# The ion-energy window of directional atomic layer etching at fixed fluence

**Lecturer:** An etch cycle has two steps. Chlorination leaves $N_0$ chlorine atoms per unit area in a modified surface layer, whatever the previous cycle left behind, and it removes no material. Then the chlorine supply is shut off, and ions of a single energy $E$ strike the flat surface at normal incidence until the fluence, the number of ions per unit area, reaches $F$. The solid holds $n$ atoms per unit volume. In a compound all atoms are counted alike and leave in stoichiometric proportion.

We take the yields, in atoms of the solid removed per ion, to be

$$Y_m=B\left(\sqrt E-\sqrt{E_m}\right),\qquad Y_s=A\left(\sqrt E-\sqrt{E_s}\right) \tag{1}$$

on the modified and the bare surface respectively. Each yield is zero below its threshold, $A$ and $B$ are positive constants, and $0<E_m<E_s$.

**Student:** Those yields describe two surfaces, but halfway through the ion step the surface is neither of them.

**Lecturer:** That takes a further premise. When a fraction $\theta$ of the chlorine remains, an ion meets modified surface with probability $\theta$ and bare surface with probability $1-\theta$. Each atom removed from the modified surface takes on average $x$ chlorine atoms with it, with $x$ constant. Chlorine has no other way out, and nothing is redeposited.

## Problem 1: The self-limited depth

**Lecturer:** Find the chlorine fraction left after the fluence $F$, and the depth removed from the modified surface.

### Solution

**Student:** Each ion removes $xY_m$ chlorine atoms, so the chlorine should be gone at the fluence $N_0/(xY_m)$.

**Lecturer:** That count includes the ions that land on bare surface. Let $\phi$ be the running fluence. Of an increment $\mathrm d\phi$, the part $\theta\,\mathrm d\phi$ meets modified surface, so

$$N_0\frac{\mathrm d\theta}{\mathrm d\phi}=-xY_m\theta,\qquad \theta(0)=1 .$$

The solution is $\theta(\phi)=\exp(-xY_m\phi/N_0)$. At the end of the step,

$$\theta(F)=e^{-z},\qquad z=\frac{xY_mF}{N_0}. \tag{2}$$

Your fluence gives $z=1$ and leaves the fraction $1/e$.

**Student:** Then I have to weight the removed atoms with $\theta$ as well. Dividing their number per area by $n$ gives the depth

$$h_m=\frac1n\int_0^F Y_m\theta\,\mathrm d\phi=h\left(1-e^{-z}\right),\qquad h=\frac{N_0}{xn}. \tag{3}$$

**Lecturer:** For $E>E_m$ this depth tends to $h$ as $F$ grows. The limit contains neither the energy nor the fluence, and we call $h$ the self-limited etch depth.

## Problem 2: The lower edge

**Lecturer:** Our first demand is that the step leave at most a fraction $d$ of the chlorine, with $0<d<1$. Which energies meet it at a fixed fluence?

### Solution

**Student:** Any energy above $E_m$, since $\theta$ then decays to zero.

**Lecturer:** It decays to zero as $F\to\infty$, but $F$ is fixed. As $E$ falls towards $E_m$, $z$ tends to zero and nearly all the chlorine stays. Write $L=\ln(1/d)$. By (2), $\theta(F)\le d$ is equivalent to $z\ge L$, that is,

$$\frac{xBF}{N_0}\left(\sqrt E-\sqrt{E_m}\right)\ge L .$$

Solving for $\sqrt E$ and squaring the two positive sides gives

$$E\ge E_-=\left(\sqrt{E_m}+\frac aF\right)^2,\qquad a=\frac{N_0L}{xB}. \tag{4}$$

This condition is necessary and sufficient for the first demand.

## Problem 3: The upper edge

**Lecturer:** Our second demand is that the depth $s$ sputtered from bare surface be at most $fh$, with $f>0$. Find $s$, and find an energy up to which the demand is guaranteed.

### Solution

**Lecturer:** On a surface that is bare from the start, the ions remove the depth

$$s_0=\frac{Y_sF}{n}.$$

**Student:** Ours starts fully covered, so $s_0$ overcounts. The sputtering has to be weighted with $1-\theta$:

$$s=\frac1n\int_0^F Y_s(1-\theta)\,\mathrm d\phi=s_0\,g(z),\qquad g(z)=1-\frac{1-e^{-z}}{z}. \tag{5}$$

**Lecturer:** Substituting $w=\phi/F$ writes your factor as

$$g(z)=\int_0^1\left(1-e^{-zw}\right)\mathrm dw .$$

For positive $z$ and $w$ the integrand lies between 0 and 1 and rises with $z$, so $g$ does the same. Hence $s\le s_0$, and $s_0\le fh$ guarantees the second demand. Up to $E_s$ nothing is sputtered. Above $E_s$ the inequality reads $AF(\sqrt E-\sqrt{E_s})\le fnh$, so altogether $s_0\le fh$ is equivalent to

$$E\le E_+=\left(\sqrt{E_s}+\frac bF\right)^2,\qquad b=\frac{fnh}{A}=\frac{fN_0}{xA}. \tag{6}$$

Together, (4) and (6) define the **ion-energy window**:

$$\boxed{\left(\sqrt{E_m}+\frac{N_0\ln(1/d)}{xBF}\right)^2\le E\le\left(\sqrt{E_s}+\frac{fnh}{AF}\right)^2} \tag{7}$$

Under our premises, every energy in it leaves at most the fraction $d$ of the chlorine and sputters at most the fraction $f$ of $h$.

## Problem 4: Sufficient or necessary?

**Student:** At $E_+$ we have $s=fh\,g(z)<fh$, so slightly higher energies still meet the second demand. How far beyond $E_+$ can both demands hold?

### Solution

**Lecturer:** Above $E_s$ both factors in (5) rise continuously with $E$, and $s$ grows from zero without bound. The equation

$$s_0(E)\,g\big(z(E)\big)=fh \tag{8}$$

therefore has a single root $E_f$, and your observation shows that $E_f>E_+$. The full set of energies that meet both demands is $E_-\le E\le E_f$.

**Student:** But (8) has the energy both inside and outside an exponential, and I want a bound in closed form.

**Lecturer:** Use the first demand. It says $z\ge L$, and since $g$ rises,

$$g(z)\ge g_L=g(L)=1-\frac{1-d}{L}.$$

An energy that meets both demands thus obeys $s_0g_L\le s\le fh$. This is the inequality of Problem 3 with $f$ replaced by $f/g_L$, so

$$E\le E_n=\left(\sqrt{E_s}+\frac{b}{g_LF}\right)^2. \tag{9}$$

Given the first demand, $E\le E_+$ is sufficient for the second and $E\le E_n$ is necessary. Whenever both demands can be met, $E_+<E_f\le E_n$.

## Problem 5: When the window is open

**Lecturer:** Find the fluences at which (7) contains any energy at all.

### Solution

**Student:** We assumed $E_m<E_s$, so there should be room between the edges at any fluence.

**Lecturer:** The edges move away from their thresholds at different rates:

$$\sqrt{E_+}-\sqrt{E_-}=\sqrt{E_s}-\sqrt{E_m}-\frac{a-b}{F},\qquad \frac ab=\frac{AL}{fB}.$$

If $a\le b$, this difference is positive at every fluence, as you expected. If $a>b$, the window is open for

$$F\ge F_1=\frac{a-b}{\sqrt{E_s}-\sqrt{E_m}}. \tag{10}$$

At $F_1$ it shrinks to the single energy

$$E_1=\left(\frac{a\sqrt{E_s}-b\sqrt{E_m}}{a-b}\right)^2 .$$

There $Y_m=Ba/F_1$ and $Y_s=Ab/F_1$, so the selectivity between modified and bare surface is $Y_m/Y_s=L/f$.

**Student:** Since (7) is a sufficient condition, its closing does not yet show that the demands conflict.

**Lecturer:** To decide that, test the lowest energy that the first demand allows, because it sputters least. At $E_-$ we have $z=L$ and $s=s_0g_L$, so the demands are compatible when $E_-\le E_n$ and conflict otherwise. For $a>b/g_L$ they conflict below the fluence

$$F_0=\frac{a-b/g_L}{\sqrt{E_s}-\sqrt{E_m}}, \tag{11}$$

which is smaller than $F_1$ because $g_L<1$.

**Student:** Then I would raise the fluence as far as I like and keep my energy.

**Lecturer:** Both edges fall as $F$ grows, with $E_-\to E_m$ and $E_+\to E_s$. An energy with $E_m<E\le E_s$ enters the window at $F=a/(\sqrt E-\sqrt{E_m})$ and stays inside. An energy with $E_s<E<E_1$ enters by the same formula but leaves again beyond $F=b/(\sqrt E-\sqrt{E_s})$.

## Problem 6: Etch per cycle and synergy

**Lecturer:** The etch per cycle is $D=h_m+s$. Define the synergy $S$ as the fraction of $D$ that remains after subtracting what each of the two steps removes when run alone. Bound $D$ and $S$ inside the window.

### Solution

**Student:** In the window $(1-d)h\le h_m\le h$ and $0\le s\le fh$, so

$$(1-d)\,h\le D\le(1+f)\,h. \tag{12}$$

Chlorination alone removes nothing, and the ion step alone removes $s_0$. With $s_0\le fh$ and the lower bound on $D$,

$$S=1-\frac{s_0}{D}\ge1-\frac{f}{1-d}. \tag{13}$$

So a high synergy could replace both demands.

**Lecturer:** It cannot replace the first. For $E_m<E\le E_s$ we have $s_0=0$ and $S=1$, however much chlorine is left. An energy in that range but below $E_-$ has a synergy of 1 and still removes less than $(1-d)h$.

## Problem 7: Chlorinated GaN under argon ions

**Lecturer:** Treat chlorinated GaN under Ar$^+$ ions as a model system. Every parameter in this table is assumed, so the results belong to the model and not to the material.

| Parameter | Assumed value |
|---|---|
| Atom density $n$, Ga and N together | 9 × 10²² cm$^{-3}$ |
| Chlorine in the modified layer, $N_0$ | 3 × 10¹⁵ cm$^{-2}$ |
| Threshold $E_m$ | 30 eV |
| Threshold $E_s$ | 80 eV |
| Coefficient $B$ | 0.1 eV$^{-1/2}$ |
| Coefficient $A$ | 0.02 eV$^{-1/2}$ |

Assume also that each Ga atom leaves the modified surface as GaCl$_3$, accompanied by one N atom that carries no chlorine. An ion flux of 10¹⁶ cm$^{-2}$ s$^{-1}$ acts for 5 s. Find the window for $d$ = 0.01 and $f$ = 0.1, and the shortest ion step that keeps it open.

### Solution

**Student:** GaCl$_3$ has three chlorine atoms, so I would set $x=3$.

**Lecturer:** Our yields and $n$ count Ga and N alike, and three chlorine atoms leave with two atoms of the solid, so the assumed products give $x$ = 1.5. Counting formula units instead would double $x$ and halve $n$, $A$ and $B$, which leaves $h$, $a$ and $b$ unchanged.

**Student:** Then (3) gives $h$ = 0.222 nm. The fluence is flux times time, $F$ = 5.00 × 10¹⁶ cm$^{-2}$, and $L$ = 4.61. The shifts of the edges in $\sqrt E$ are $a/F$ = 1.84 eV$^{1/2}$ and $b/F$ = 0.200 eV$^{1/2}$. By (7), the window runs from $E_-$ = 53.6 eV to $E_+$ = 83.6 eV. That upper edge still ignores the early chlorine cover.

**Lecturer:** Including the cover, (8) has the root $E_f$ = 84.1 eV, which lies 0.45 eV higher. With $g_L$ = 0.785, the necessary bound (9) is $E_n$ = 84.6 eV.

Inside the window, (12) confines the etch per cycle between 0.220 nm and 0.244 nm, and (13) guarantees a synergy of at least 0.899. At this fluence, (2), (3), (5) and (13) give:

| $E$ (eV) | Chlorine left, $\theta(F)$ | $s/h$ | $D$ (nm) | $S$ |
|---|---|---|---|---|
| 40 | 0.120 | 0 | 0.196 | 1 |
| 70 | 7.29 × 10⁻⁴ | 0 | 0.222 | 1 |
| 83.6 (upper edge) | 1.04 × 10⁻⁴ | 0.0891 | 0.242 | 0.908 |
| 120 | 1.13 × 10⁻⁶ | 0.932 | 0.429 | 0.480 |

**Student:** The first row fails the chlorine demand despite its synergy of 1. The two middle rows meet both demands, and the last fails the sputtering demand. I would still shorten the ion step and make up for it with more energy.

**Lecturer:** Here $a/b$ = 9.21, which exceeds 1, so the lower edge overtakes the upper one as the step shortens. At the same flux:

| Ion step (s) | $E_-$ (eV) | $E_+$ (eV) | Width (eV) |
|---|---|---|---|
| 20 | 35.3 | 80.9 | 45.6 |
| 5 | 53.6 | 83.6 | 30.0 |
| 3 | 73.1 | 86.1 | 13.0 |
| 2 | 102 | 89.2 | closed |

By (10), the window closes at $F_1$ = 2.37 × 10¹⁶ cm$^{-2}$, so the shortest step that keeps it open lasts 2.37 s. The single energy left there is $E_1$ = 87.7 eV, where the selectivity is $L/f$ = 46.1. By (11), the demands themselves conflict below $F_0$ = 2.29 × 10¹⁶ cm$^{-2}$. For a step shorter than 2.29 s, every ion energy that clears enough chlorine from the model surface sputters more than $fh$.

The closing of the window (7) shows when we plot its edges against the duration of the ion step, at the flux of 10¹⁶ cm$^{-2}$ s$^{-1}$ with $d$ = 0.01 and $f$ = 0.1. The window lies above $E_-$ and below $E_+$, to the right of their crossing at 2.37 s, and it widens as the edges fall towards the thresholds $E_m$ and $E_s$. The root $E_f$ of (8) runs just above $E_+$ and meets $E_-$ at 2.29 s, so the closed-form window misses little of the range in which both demands hold.

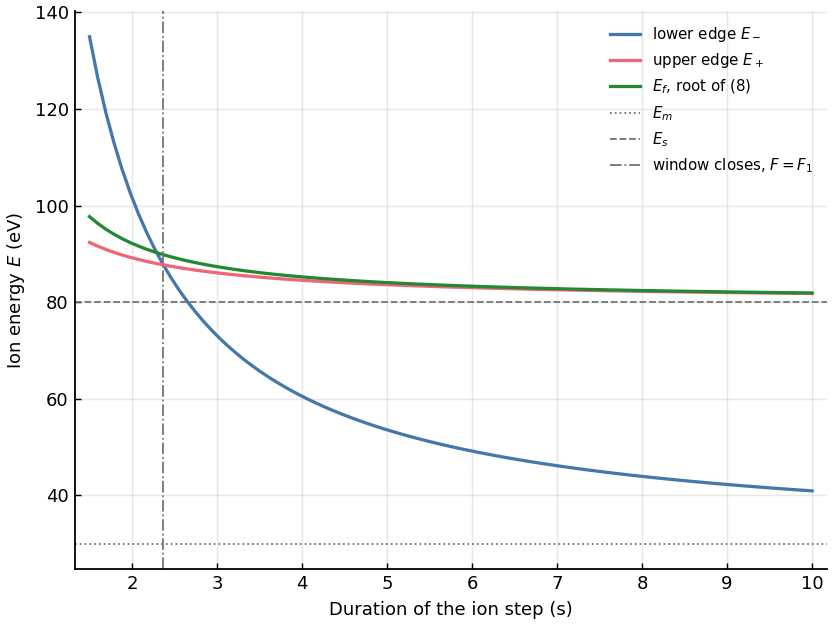

